# Stress relaxation under a hyperbolic-sine creep law: limits and scaling

## 1. Premises

A uniform bar of length $L$, cross-section $A$ and Young's modulus $E$ is in series with an elastic fixture of stiffness $k$. Strains are small and inertia is omitted. The stress $\sigma$ is uniaxial and uniform, with tension positive. The temperature is uniform and constant. The creep strain $\varepsilon_c$ obeys

$$\dot\varepsilon_c=B\sinh(\alpha\sigma),$$

with constants $B>0$ and $\alpha>0$. The rate depends on the present stress, with no hardening variable and no threshold. These premises set the range of validity of all that follows.

Define the total strain $\varepsilon$ as the extension of bar plus fixture divided by $L$. The fixture extends by $\sigma A/k$, so

$$\varepsilon=\frac{\sigma}{M}+\varepsilon_c,\qquad \frac1M=\frac1E+\frac{A}{kL}.\tag{1}$$

$M$ is the effective modulus. From $t=0$, when the stress is $\sigma_0$, hold $\varepsilon$ fixed. Then

$$\dot\sigma=-MB\sinh(\alpha\sigma).\tag{2}$$

Equation (2) is odd in $\sigma$, so take $\sigma_0>0$; compression follows by a change of sign.

## 2. Dimensional analysis

The six quantities $\sigma,\sigma_0,\alpha,M,B,t$ involve two dimensions, stress and time. They form four groups: $\alpha\sigma$, $\alpha\sigma_0$, $\alpha M$ and $Bt$. Since (2) contains $M$ and $B$ as a product, the last two groups merge:

$$x=\alpha\sigma,\qquad x_0=\alpha\sigma_0,\qquad s=\frac t\tau,\qquad \tau=\frac1{\alpha MB}.$$

The problem becomes

$$\frac{dx}{ds}=-\sinh x,\qquad x(0)=x_0.\tag{3}$$

The stress scale is $1/\alpha$ and the time scale is $\tau$. Two bars with equal $x_0$ have the same curve of $\sigma/\sigma_0$ against $t/\tau$.

## 3. Solution and master curve

For $u>0$ define

$$G(u)=-\ln\tanh\frac u2=2\,\mathrm{artanh}\,e^{-u},\qquad G'(u)=-\frac1{\sinh u}.$$

By (3), $dG(x)/ds=1$. Hence $G(x)=G(x_0)+s$, or

$$\boxed{\tanh\frac{\alpha\sigma}{2}=\tanh\frac{\alpha\sigma_0}{2}\,e^{-\alpha MBt}}\tag{4}$$

The two forms of $G$ show that it is its own inverse, and $\sinh G(u)=1/\sinh u$. Therefore

$$x=G(s+s_0),\qquad s_0=G(x_0),\qquad \dot\varepsilon_c=\frac{B}{\sinh(s+s_0)}.\tag{5}$$

All relaxation curves are one master curve, shifted in time by $t_0=\tau s_0$. The larger the initial stress, the smaller the shift.

The series $\tanh y=y-y^3/3+\dots$ and $\mathrm{artanh}\,z=z+z^3/3+\dots$ give the two ends of the master curve:

$$G(u)=\ln\frac2u+\frac{u^2}{12}+O(u^4),\qquad u\to0,\tag{6}$$

$$G(u)=2e^{-u}+\frac23e^{-3u}+O(e^{-5u}),\qquad u\to\infty.\tag{7}$$

Thus $s_0\approx\ln(2/x_0)$ for small $x_0$, and $s_0\approx2e^{-x_0}$ for large $x_0$.

## 4. Limits in time

### Early: linear fall

Differentiating (3) gives $d^2x/ds^2=\sinh x\cosh x$, so

$$x=x_0-s\sinh x_0\left[1-\frac s2\cosh x_0+O(s^2)\right].\tag{8}$$

The fall is linear for $t\ll t_e$, where

$$t_e=\frac{\tau}{\cosh x_0}=\tau\tanh s_0.$$

For small $x_0$, $t_e\approx\tau$. For large $x_0$, $t_e\approx t_0\approx2\tau e^{-x_0}$: a second time scale separates from $\tau$.

### Intermediate: logarithmic fall

Let $s+s_0\ll1$, which requires $e^{x_0}\gg1$. Apply (6) at $u=s+s_0$ and at $u=s_0$, subtract, and use $G(s_0)=x_0$:

$$x=x_0-\ln\left(1+\frac s{s_0}\right)+\frac{s(s+2s_0)}{12}+O\big((s+s_0)^4\big).\tag{9}$$

For $t_0\ll t\ll\tau$ this reduces to $\sigma\approx\alpha^{-1}\ln(2\tau/t)$. The stress falls by about $(\ln10)/\alpha$ per decade of time, and $\sigma_0$ has dropped out at leading order.

### Late: exponential tail

Write $\theta=\tanh(x_0/2)=e^{-s_0}$. For $\theta^2e^{-2s}\ll1$, (7) gives

$$x=2\theta e^{-s}\left[1+\frac13\theta^2e^{-2s}+O(\theta^4e^{-4s})\right].\tag{10}$$

The decay time is $\tau$ for every $\sigma_0$. Extrapolated back to $t=0$, the tail has the amplitude $\sigma_a=2\theta/\alpha$. For small $x_0$, $\sigma_a\approx\sigma_0(1-x_0^2/12)$. For large $x_0$ it saturates: $\sigma_a\approx(2/\alpha)(1-2e^{-x_0})$.

## 5. Limits in initial stress

### Small stress

Expand $x=2\,\mathrm{artanh}(\theta e^{-s})$ with $\theta=x_0/2-x_0^3/24+\dots$:

$$\sigma=\sigma_0e^{-s}\left[1-\frac{x_0^2}{12}\left(1-e^{-2s}\right)+O(x_0^4)\right].\tag{11}$$

The leading term is Maxwell relaxation with viscosity $\eta=1/(\alpha B)$ and $\tau=\eta/M$.

The error of that term can be bounded. Since $\sinh x\ge x$, (3) gives $x\le x_0e^{-s}$. Since $\mathrm{artanh}\,z\ge z$, $x\ge2\theta e^{-s}$. With $\tanh y\ge y-y^3/3$,

$$0\le1-\frac{\sigma}{\sigma_0e^{-s}}\le\frac{x_0^2}{12}\qquad\text{for all }s\ge0.$$

The stress therefore stays within a fraction $\delta$ of the Maxwell value if $\sigma_0\le\sqrt{12\delta}/\alpha$.

### Large stress

At fixed $s>0$, expand (5) in $s_0\approx2e^{-x_0}$:

$$x=G(s)-\frac{2e^{-x_0}}{\sinh s}+O(e^{-2x_0}).\tag{12}$$

Because $G$ decreases and $s_0>0$, the leading term is a ceiling: $\sigma<G(t/\tau)/\alpha$ for every $\sigma_0$. Equivalently, any level $\sigma_1<\sigma_0$ is reached in less than $\tau G(\alpha\sigma_1)$.

Differentiating $G(x)=G(x_0)+s$ at fixed $s$ measures the memory of the initial stress:

$$\frac{\partial\sigma}{\partial\sigma_0}=\frac{\sinh x}{\sinh x_0}=\frac{\sinh s_0}{\sinh(s+s_0)}.$$

In the logarithmic regime this is about $t_0/(t+t_0)$. In the Maxwell limit it is $e^{-s}$.

### Half-time

The stress halves at $s=G(x_0/2)-G(x_0)$. The identity $\tanh2y/\tanh y=1+1/\cosh2y$, with $y=x_0/4$, gives

$$t_{1/2}=\tau\ln\left[1+\frac1{\cosh(x_0/2)}\right].\tag{13}$$

Its limits are

$$\frac{t_{1/2}}\tau\approx\ln2-\frac{x_0^2}{16}\quad(x_0\to0),\qquad \frac{t_{1/2}}\tau\approx2e^{-x_0/2}\left(1-e^{-x_0/2}\right)\quad(x_0\to\infty).$$

The two leading terms are equal at $x_0=2\ln(2/\ln2)$, which is 2.12. For large $x_0$, $t_{1/2}\approx\sqrt{2t_0\tau}$, so the half-time lies between the two time scales.

## 6. Crossovers

### From logarithm to tail

Define the crossover as the symmetric point of the master curve, $G(x_*)=x_*$. There $\sinh x_*=1$, so the creep rate equals $B$ and $x_*=\ln(1+\sqrt2)$, which is 0.881. A bar with $x_0>x_*$ passes this point at

$$\sigma_*=\frac{x_*}{\alpha},\qquad t_*=\tau(x_*-s_0).$$

At $u=x_*$ the leading term of (6) is low by 7.0 %, and that of (7) by 6.0 %. The first relative error grows with $u$, because $\tanh y/y$ and $G$ both decrease. The second falls with $u$, because $\mathrm{artanh}\,z/z$ increases with $z$. Switching between the two leading terms at $x_*$ thus reproduces the whole master curve with a largest error of 7.0 %.

### Width of the logarithmic window

Take the window to run from $t_0$ to $t_*$. It exists if $s_0<x_*/2$, that is, if $x_0$ exceeds $G(x_*/2)$, which is 1.53. Its width in decades is

$$N=\log_{10}\left(\frac{x_*}{s_0}-1\right)\approx\frac{x_0+\ln(x_*/2)}{\ln10},$$

where the last form holds for large $x_0$. Each further $(\ln10)/\alpha$ of initial stress adds one decade, at the early end.

### Steepest slope against log time

From (5),

$$p=-\frac{dx}{d\ln s}=\frac{s}{\sinh(s+s_0)}.$$

The sign of $dp/ds$ is that of $\tanh(s+s_0)-s$, which decreases from a positive value at $s=0$ to a negative value at $s=1$. So $p$ has one maximum, at $s_m$ given by

$$\mathrm{artanh}\,s_m-s_m=s_0,\qquad p_m=\frac1{\cosh(s_m+s_0)}=\sqrt{1-s_m^2}.$$

For small $x_0$, $s_m\to1$ and $p_m\approx x_0/e$. For large $x_0$, $s_m^3/3\approx s_0$, so

$$p_m\approx1-\frac12(3s_0)^{2/3}.\tag{14}$$

The slope approaches its limit of 1 with a deficit proportional to $e^{-2x_0/3}$. Equating the steepest drop per decade to $(\ln10)/\alpha$ overestimates $\alpha$ by the factor $1/p_m$.

## 7. The remaining parameters

**Creep constants.** $B$ enters through $\tau$: at fixed $t$, small $B$ gives (8) and large $B$ gives (10). The constant $\alpha$ enters both $x_0$ and $\tau$. At fixed $\tau$ and $\sigma_0$, the limit $\alpha\to0$ gives (11), with a correction of order $\alpha^2$. The limit $\alpha\to\infty$ gives (12), so the stress at fixed $t>0$ vanishes as $1/\alpha$.

**Fixture.** Let $k_b=EA/L$ be the stiffness of the bar and $\tau_E=1/(\alpha EB)$. By (1),

$$\tau=\tau_E\left(1+\frac{k_b}{k}\right).$$

The crossover is at $k=k_b$. A stiff fixture gives $M\approx E(1-k_b/k)$. A soft one gives $M\approx(kL/A)(1-k/k_b)$, in which $E$ is absent at leading order.

The creep strain gained during the hold is $\Delta\varepsilon_c=(\sigma_0-\sigma)/M$, which tends to $\sigma_0/M$. At fixed $\sigma_0$, a softer fixture raises this final strain and $\tau$ by the same factor. For $k\to0$ at fixed $t$, (8) gives

$$\Delta\varepsilon_c\approx Bt\sinh x_0\left(1-\frac12\alpha MBt\cosh x_0\right),$$

which is creep at constant stress with its first correction.

**Temperature.** Compare isothermal holds at absolute temperatures $T$ and $T_r=T-\Delta T$. Assume $B\propto e^{-Q/RT}$, with activation energy $Q$ and gas constant $R$, and take $\alpha$ and $M$ independent of temperature. Then

$$\ln\frac{\tau(T)}{\tau(T_r)}=\frac QR\left(\frac1T-\frac1{T_r}\right)\approx-\frac{\Delta T}{T_s}\left(1-\frac{\Delta T}{T_r}\right),\qquad T_s=\frac{RT_r^2}{Q},$$

where the expansion needs $|\Delta T|\ll T_r$. At fixed $\sigma_0$ the curve shifts along $\ln t$ without change of shape. The shift reaches order one at $|\Delta T|\sim T_s$.

**Loading rate.** Suppose the bar is loaded from zero stress at a constant total strain rate $\dot\varepsilon_L=rB$, with $r>0$. Then $dx/ds=r-\sinh x$, and $x$ rises toward $\mathrm{arsinh}\,r$ without reaching it. The hold therefore starts with

$$x_0<\mathrm{arsinh}\,r,\qquad t_0>\tau\,\mathrm{arsinh}(1/r).\tag{15}$$

The bound on $x_0$ is about $r-r^3/6$ for small $r$ and $\ln2r+1/(4r^2)$ for large $r$. At the crossover $r=1$ it equals $x_*$. A wide logarithmic window requires $\dot\varepsilon_L\gg B$.

## 8. Numbers for a model tin bar

The model stands for a pure tin bar held at 80 °C (353.15 K). Its length is 50 mm, its cross-section 10 mm² and its initial stress 15 MPa. The following parameters are assumed, so the results belong to the model and are not data for tin.

| Assumed parameter | Value |
|---|---|
| $E$ | 40 GPa |
| $k$ | 24000 N/mm |
| $\alpha$ | 0.4 MPa⁻¹ |
| $B$ at the hold temperature | 10⁻⁸ s⁻¹ |
| $Q$ | 60 kJ/mol |

**Scales.** The bar stiffness is 8000 N/mm, so $M$ is 30 GPa and $\tau$ is 8330 s; a rigid fixture would give 6250 s. The stress scale $1/\alpha$ is 2.50 MPa and $x_0$ is 6. The final creep strain of the hold is 5.00 × 10⁻⁴.

**Crossovers.** The logarithmic window opens at 41.3 s and closes at 7300 s, when the stress is 2.20 MPa. It spans 2.25 decades. The steepest drop occurs at 2020 s and is 5.58 MPa per decade, against the limiting 5.76 MPa. The slope $p_m$ is 0.9700, and (14) gives 0.9698.

**Expansions.** Stresses are in MPa. In each row the first correction brings the estimate closer to (4).

| Regime | $\sigma_0$ | $t$ (s) | Leading form | With correction | Equation (4) |
|---|---|---|---|---|---|
| Linear, (8) | 15 | 10 | 14.39 | 14.47 | 14.46 |
| Logarithmic, (9) | 15 | 3000 | 4.253 | 4.281 | 4.280 |
| Tail, (10) | 15 | 10000 | 1.499 | 1.543 | 1.546 |
| Maxwell, (11) | 1 | 10000 | 0.3012 | 0.2975 | 0.2976 |

The Maxwell form holds to a fraction 0.01 at all times for initial stresses up to 0.866 MPa.

**Initial stress.**

| $\sigma_0$ (MPa) | $x_0$ | $t_e$ (s) | $t_{1/2}$ (s) | $\sigma(\tau)$ (MPa) |
|---|---|---|---|---|
| 1 | 0.400 | 7710 | 5690 | 0.3637 |
| 5 | 2 | 2220 | 4160 | 1.439 |
| 15 | 6 | 41.3 | 789 | 1.919 |
| 20 | 8 | 5.59 | 300 | 1.928 |

Between the last two rows the half-time falls by a factor of 2.63, while the stress at $t=\tau$ changes by less than 1 %. The ceiling at that time is 1.930 MPa.

The plot below shows (4) against log time for the four tabulated initial stresses, together with the ceiling $G(t/\tau)/\alpha$, at fixed $\alpha$ = 0.4 MPa⁻¹ and $\tau$ = 8330 s. The two highest curves approach the ceiling and lose the memory of $\sigma_0$, while the two lowest stay nearly flat until $t$ is a sizeable fraction of $\tau$. The vertical lines bound the logarithmic window of the 15 MPa bar, in which its curve becomes nearly straight.

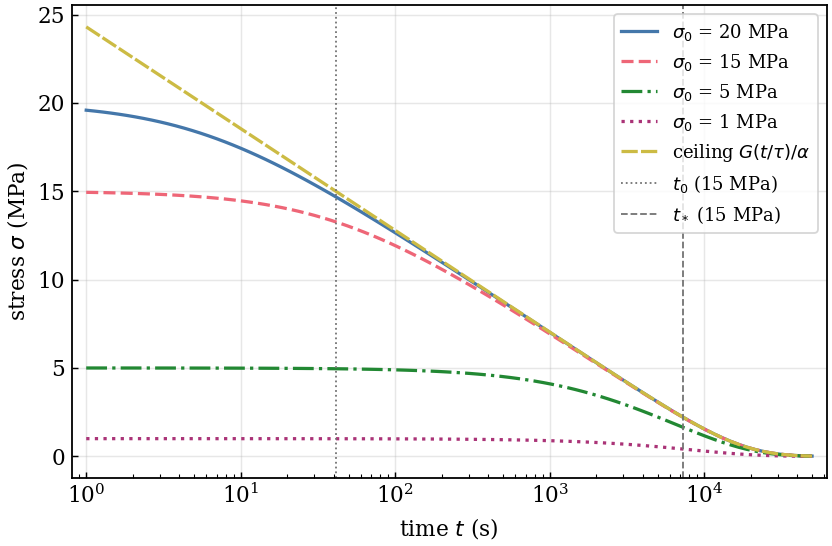

**Temperature and loading.** With the hold temperature as $T_r$, $T_s$ is 17.3 K. A hold 20 K hotter multiplies all relaxation times by 0.334; one colder by the same amount multiplies them by 3.41. For loading at 10⁻⁴ s⁻¹, (15) limits the initial stress to 24.8 MPa, above every tabulated value, and keeps $t_0$ above 0.833 s.